# Elastic-scattering corrections $Q$ and $\beta_{\rm eff}$ in the transport approximation

Elastic collisions change both the strength and the angular pattern of a photoelectron peak. This guide derives the two corrections for a homogeneous half-space. At each **Pause**, write down your own next step before reading on.

## 1. Premises and conventions

The solid fills the depths $z\ge 0$. A direction $\Omega$ has cosine $\mu$ with the outward normal, so $\mu>0$ means motion towards the surface. The emission angle is $t$, with $\mu=\cos t$ for the detected electrons.

1. The X-rays are unpolarised and photoemission is treated in the dipole approximation. With $\psi$ the angle between the X-ray line and the emission direction, the source per volume, time and solid angle is
$$S(\Omega)=s_0\,g(\Omega),\qquad g=1-\frac{\beta}{2}P_2(\cos\psi),\qquad P_2(x)=\frac{3x^2-1}{2}.$$
2. X-ray attenuation is neglected, so $S$ does not depend on depth.
3. An inelastic event removes the electron from the peak. The inelastic mean free path is $\lambda_i$.
4. Elastic scattering is replaced by isotropic scattering with the transport mean free path $\lambda_{tr}=1/(n\sigma_{tr})$, where $n$ is the atomic density and $\sigma_{tr}=\int(1-\cos\chi)\,d\sigma_{el}$, with $\chi$ the scattering angle. This is the transport approximation.
5. The surface neither reflects nor refracts electrons, and none enter from outside.
6. The X-ray line makes an angle $\theta_x$ with the normal such that $\cos^2\theta_x=1/3$, hence $P_2(\cos\theta_x)=0$. Section 8 lifts this premise.

Let $\phi(z,\Omega)$ be the number of peak electrons per time, solid angle and area perpendicular to $\Omega$. Along a path element $ds$ we have $dz=-\mu\,ds$. Balancing losses and gains gives
$$-\mu\frac{\partial\phi}{\partial z}=-\left(\frac1{\lambda_i}+\frac1{\lambda_{tr}}\right)\phi+\frac{1}{4\pi\lambda_{tr}}\int\phi\,d\Omega'+S.$$

Define the total mean free path $\lambda_t$, the albedo $w$ and the scaled depth $\tau$:
$$\frac1{\lambda_t}=\frac1{\lambda_i}+\frac1{\lambda_{tr}},\qquad w=\frac{\lambda_t}{\lambda_{tr}}=\frac{\lambda_i}{\lambda_i+\lambda_{tr}},\qquad \tau=\frac{z}{\lambda_t}.$$
Both lengths are finite and positive, so $0<w<1$, and $\lambda_t=(1-w)\lambda_i$. With $\phi=\lambda_t s_0 f$,
$$\mu\frac{\partial f}{\partial\tau}=f-\frac{w}{4\pi}\int f\,d\Omega'-g. \tag{1}$$

**Pause.** What leaves the surface if elastic scattering is switched off?

Electrons from depth $z$ survive with probability $e^{-z/(\lambda_i\mu)}$, so
$$\phi_{\rm straight}=s_0g\int_0^\infty e^{-z/(\lambda_i\mu)}\frac{dz}{\mu}=\lambda_i s_0\,g. \tag{2}$$
This is the reference. The corrections are defined by writing the emergent intensity as
$$\phi(0,\Omega)=\lambda_i s_0\,Q\left[1-\frac{\beta_{\rm eff}}2P_2(\cos\psi)\right]. \tag{3}$$

## 2. Separate the anisotropic source

**Pause.** Isotropic scattering responds to the angular integral of $f$. Which part of $g$ contributes nothing to it?

By the addition theorem for Legendre polynomials, the average of $P_2(\cos\psi)$ over azimuth about the normal is $P_2(\cos\theta_x)P_2(\mu)$. Premise 6 makes this zero at every $\mu$. Try the solution of (1) without its scattering integral for the source $g_1=-\frac\beta2P_2(\cos\psi)$:
$$f_1=g_1\quad(\mu>0),\qquad f_1=g_1\left(1-e^{-\tau/|\mu|}\right)\quad(\mu<0).$$
It has no incoming electrons at $\tau=0$, and its azimuthal average vanishes at every depth. Its scattering integral is therefore zero, and $f_1$ solves the full equation. The anisotropic part emerges as $g_1$.

The remaining source is 1. Its solution $f_0(\tau,\mu)$ obeys
$$\mu\frac{\partial f_0}{\partial\tau}=f_0-\frac w2\int_{-1}^{1}f_0\,d\mu'-1. \tag{4}$$

## 3. Turn the source problem into a reflection problem

**Pause.** Find a constant that solves (4), then ask which boundary condition it breaks.

The constant $c$ must satisfy $c=wc+1$, so $c=1/(1-w)$. It describes an infinite medium and includes electrons entering at $\tau=0$ with radiance $c$. Subtract the field produced by that incoming radiance in a source-free half-space.

Let $R(\mu,\mu')$ be the reflection function: an azimuthally symmetric incoming radiance $b(\mu')$, with inward cosine $\mu'>0$, returns the radiance $\int_0^1R(\mu,\mu')b(\mu')\,d\mu'$. Then
$$f_0(0,\mu)=\frac{1}{1-w}\left[1-\int_0^1R(\mu,\mu')\,d\mu'\right]. \tag{5}$$

## 4. Find $R$ by adding a thin layer

A half-space stays a half-space when a layer of scaled thickness $\delta$ is laid on it, so the changes of $R$ of first order in $\delta$ must cancel.

**Pause.** List the ways in which one collision in the layer changes $R(\mu,\mu')$.

- Attenuation on the way in and out: $-\delta\,(1/\mu+1/\mu')R(\mu,\mu')$.
- Scattering in the layer directly outwards: $\frac w2\,\delta/\mu$.
- Scattering downwards, then reflection: $\frac w2\delta\int_0^1R(\mu,x)\,dx/x$.
- Reflection, then scattering outwards: $\frac w2(\delta/\mu)\int_0^1R(y,\mu')\,dy$.
- Reflection, scattering downwards, reflection again: $\frac w2\delta\int_0^1R(\mu,x)\frac{dx}{x}\int_0^1R(y,\mu')\,dy$.

The four gains factorise. Define
$$H(\mu)=1+\mu\int_0^1R(\mu,x)\frac{dx}{x},\qquad G(\mu')=1+\int_0^1R(y,\mu')\,dy.$$
Setting the sum to zero gives
$$R(\mu,\mu')=\frac w2\,\frac{\mu'}{\mu+\mu'}\,H(\mu)G(\mu'). \tag{6}$$
Inserting (6) into the definitions yields
$$H(\mu)=1+\frac w2\mu H(\mu)\int_0^1\frac{G(x)}{\mu+x}dx,\qquad G(\mu)=1+\frac w2\mu G(\mu)\int_0^1\frac{H(x)}{\mu+x}dx.$$
Counting collisions expands $R$, and hence $H$ and $G$, in powers of $w$. Both series start with 1, and each higher coefficient follows from lower ones by the same rule with $H$ and $G$ exchanged. By induction $G=H$, so
$$H(\mu)=1+\frac w2\,\mu H(\mu)\int_0^1\frac{H(x)}{\mu+x}\,dx. \tag{7}$$
This is the equation of the Chandrasekhar function $H(\mu,w)$ for isotropic scattering. Since $R>0$ for $\mu,\mu'>0$, $H(\mu)>1$ for $\mu>0$.

## 5. Evaluate the bracket

First we need $h_0=\int_0^1H\,d\mu$. Integrate (7) over $\mu$.

**Pause.** The double integral contains $\mu/(\mu+x)$. What does exchanging $\mu$ and $x$ tell you?

The rest of the integrand is symmetric, so $\mu/(\mu+x)$ may be replaced by half of $\mu/(\mu+x)+x/(\mu+x)=1$. Thus
$$h_0=1+\frac w4h_0^2\quad\Longrightarrow\quad \frac w2h_0=1-\sqrt{1-w}. \tag{8}$$
The other root, $1+\sqrt{1-w}$, is excluded: the left side tends to 0 as $w\to0$, and by continuity it cannot change branch while the roots differ, which they do for $w<1$.

Now use $x/(\mu+x)=1-\mu/(\mu+x)$ together with (7):
$$\int_0^1R(\mu,x)\,dx=\frac w2H(\mu)h_0-\frac w2\mu H(\mu)\int_0^1\frac{H(x)}{\mu+x}dx=\frac w2H(\mu)h_0-H(\mu)+1.$$
With (8), the bracket in (5) becomes
$$1-\int_0^1R(\mu,x)\,dx=H(\mu)\left(1-\frac w2h_0\right)=\sqrt{1-w}\,H(\mu). \tag{9}$$
Hence $f_0(0,\mu)=H(\mu)/\sqrt{1-w}$.

## 6. Assemble the result

Add the two emergent parts and restore $\lambda_t=(1-w)\lambda_i$:
$$\phi(0,\Omega)=\lambda_is_0\left[\sqrt{1-w}\,H(\mu)-(1-w)\frac\beta2P_2(\cos\psi)\right].$$

**Pause.** Compare this with (3) and read off both corrections.

$$\boxed{Q=\sqrt{1-w}\;H(\cos t,w),\qquad \beta_{\rm eff}=\frac{(1-w)\,\beta}{Q}} \tag{10}$$

The isotropic part loses electrons to scattering and regains some from other directions. The anisotropic part loses them without a return, which gives the bare factor $1-w$.

Bounds follow at once. By (9), $Q=1-\int_0^1R\,dx<1$. Since $H>1$, also $Q>\sqrt{1-w}$. For $\beta>0$ and $\mu>0$,
$$\sqrt{1-w}<Q<1,\qquad (1-w)\beta<\beta_{\rm eff}<\sqrt{1-w}\,\beta. \tag{11}$$

## 7. A formula for computing $H$

Equation (7) still contains $H$ under an integral. Define, for complex $k$ with ${\rm Re}\,k\ge0$,
$$F(k)=1-\frac w2\int_0^1\frac{H(x)}{1+kx}\,dx.$$
Dividing (7) by $H$ shows that $F(1/\mu)=1/H(\mu)$.

**Pause.** On the imaginary axis $|F(iu)|^2=F(iu)F(-iu)$. Can the unknown $H$ be eliminated from this product?

Use the partial fractions
$$\frac{1}{(1+kx)(1-ky)}=\frac{1}{x+y}\left[\frac{x}{1+kx}+\frac{y}{1-ky}\right].$$
In the double integral of $F(k)F(-k)$, equation (7) replaces $\frac w2xH(x)\int_0^1H(y)\,dy/(x+y)$ by $H(x)-1$. The terms containing $H$ cancel, leaving for $k=iu$
$$|F(iu)|^2=1-w\int_0^1\frac{dx}{1+u^2x^2}=1-w\,\frac{\arctan u}{u}.$$

For ${\rm Re}\,k\ge0$ we have $|1+kx|\ge1$, so (8) gives $|F-1|\le1-\sqrt{1-w}<1$. Thus $F$ has no zero there and $\ln F$ is bounded and analytic for ${\rm Re}\,k>0$, with continuous boundary values. Poisson's formula for the half-plane applies to its real part. For real $k>0$, where $F$ is real and positive,
$$\ln F(k)=\frac1\pi\int_{-\infty}^{\infty}\frac{k}{k^2+u^2}\ln|F(iu)|\,du.$$
Set $k=1/\mu$, use the evenness in $u$, and substitute $\mu u=\tan y$:
$$H(\mu,w)=\exp\left\{-\frac1\pi\int_0^{\pi/2}\ln\left[1-w\mu\cot y\,\arctan\left(\frac{\tan y}{\mu}\right)\right]dy\right\}. \tag{12}$$

## 8. Other X-ray incidence angles

**Pause.** If $P_2(\cos\theta_x)\ne0$, which source term must be added to the reflection problem?

The azimuthal average of $g$ gains the term $-\frac\beta2P_2(\cos\theta_x)P_2(\mu)$. For a source $P_2(\mu)$, the infinite-medium solution is $P_2(\mu)$ itself, because $\int_{-1}^1P_2\,d\mu=0$. Its incoming part must again be removed by reflection, which subtracts
$$K(\mu)=\frac w2H(\mu)\int_0^1\frac{xH(x)P_2(x)}{\mu+x}\,dx.$$
The emergent intensity then retains the form (3), with
$$Q_x=Q+\frac\beta2(1-w)P_2(\cos\theta_x)K(\mu),\qquad \beta_{\rm eff}=\frac{(1-w)\beta}{Q_x}.$$
Premise 6 sets the added term to zero and returns (10).

## 9. Illustration: Si 2s with $\beta=2$

Take a model silicon half-space with an assumed inelastic mean free path of 3 nm and an assumed transport mean free path of 20 nm for the 2s photoelectrons. The asymmetry parameter is given as $\beta=2$. The emission angle is $t=45$°, and the X-ray line lies at $\theta_x=54.7$° from the normal, as premise 6 requires.

Choose the azimuth $\varphi$ between the emission direction and the outward direction of the X-ray line so that $\psi$ is a right angle:
$$0=\cos\theta_x\cos t+\sin\theta_x\sin t\cos\varphi,$$
which gives $\varphi=135$°.

**Pause.** From (11), predict whether $Q$ or $\beta_{\rm eff}/\beta$ lies closer to 1.

Since $\beta_{\rm eff}/\beta<\sqrt{1-w}<Q<1$, it must be $Q$. The formulas give:

| Quantity | Formula | Value |
|---|---|---|
| albedo $w$ | $\lambda_i/(\lambda_i+\lambda_{tr})$ | 0.1304 |
| $H(\cos t,w)$ | (12) | 1.044 |
| $Q$ | (10) | 0.9733 |
| $\beta_{\rm eff}$ | (10) | 1.787 |

At this right angle $P_2(\cos\psi)=-1/2$. The ratio of the peak intensity to its straight-line value is therefore
$$\frac{\phi}{\phi_{\rm straight}}=\frac{Q\,(1+\beta_{\rm eff}/4)}{1+\beta/4}=0.9387.$$
In this model, elastic scattering lowers the Si 2s peak by 6.1 percent. Since $s_0$ is proportional to the density of emitting atoms, evaluating the peak with the straight-line formula (2) would underestimate that density by the same percentage. Dividing the straight-line density by the ratio above removes the error.

The correction factors $Q$ and $\beta_{\rm eff}/\beta$ are plotted against the emission angle $t$, with $\lambda_i=3$ nm, $\lambda_{tr}=20$ nm and the X-ray line held at $\theta_x=54.7$° from the normal. Towards grazing emission $Q$ falls and $\beta_{\rm eff}/\beta$ rises, and both approach their common bound $\sqrt{1-w}=0.9325$ from opposite sides.

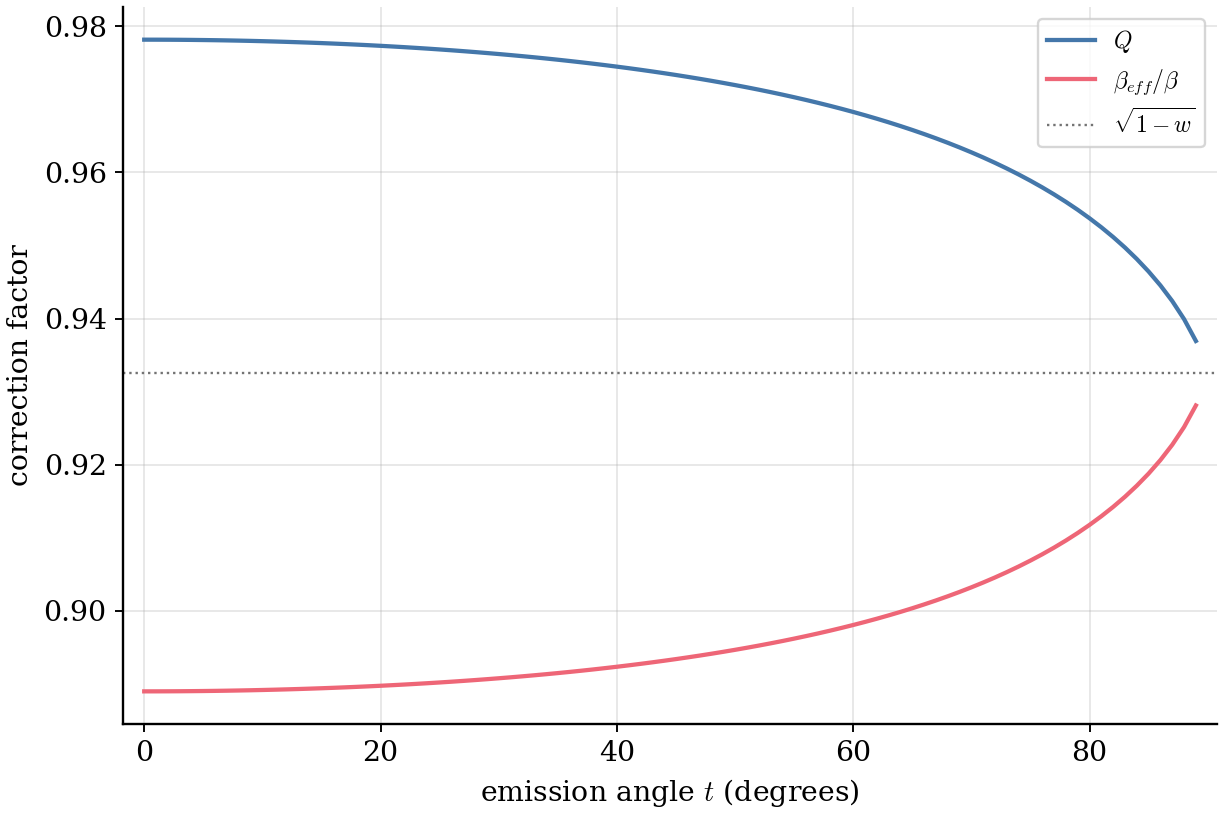

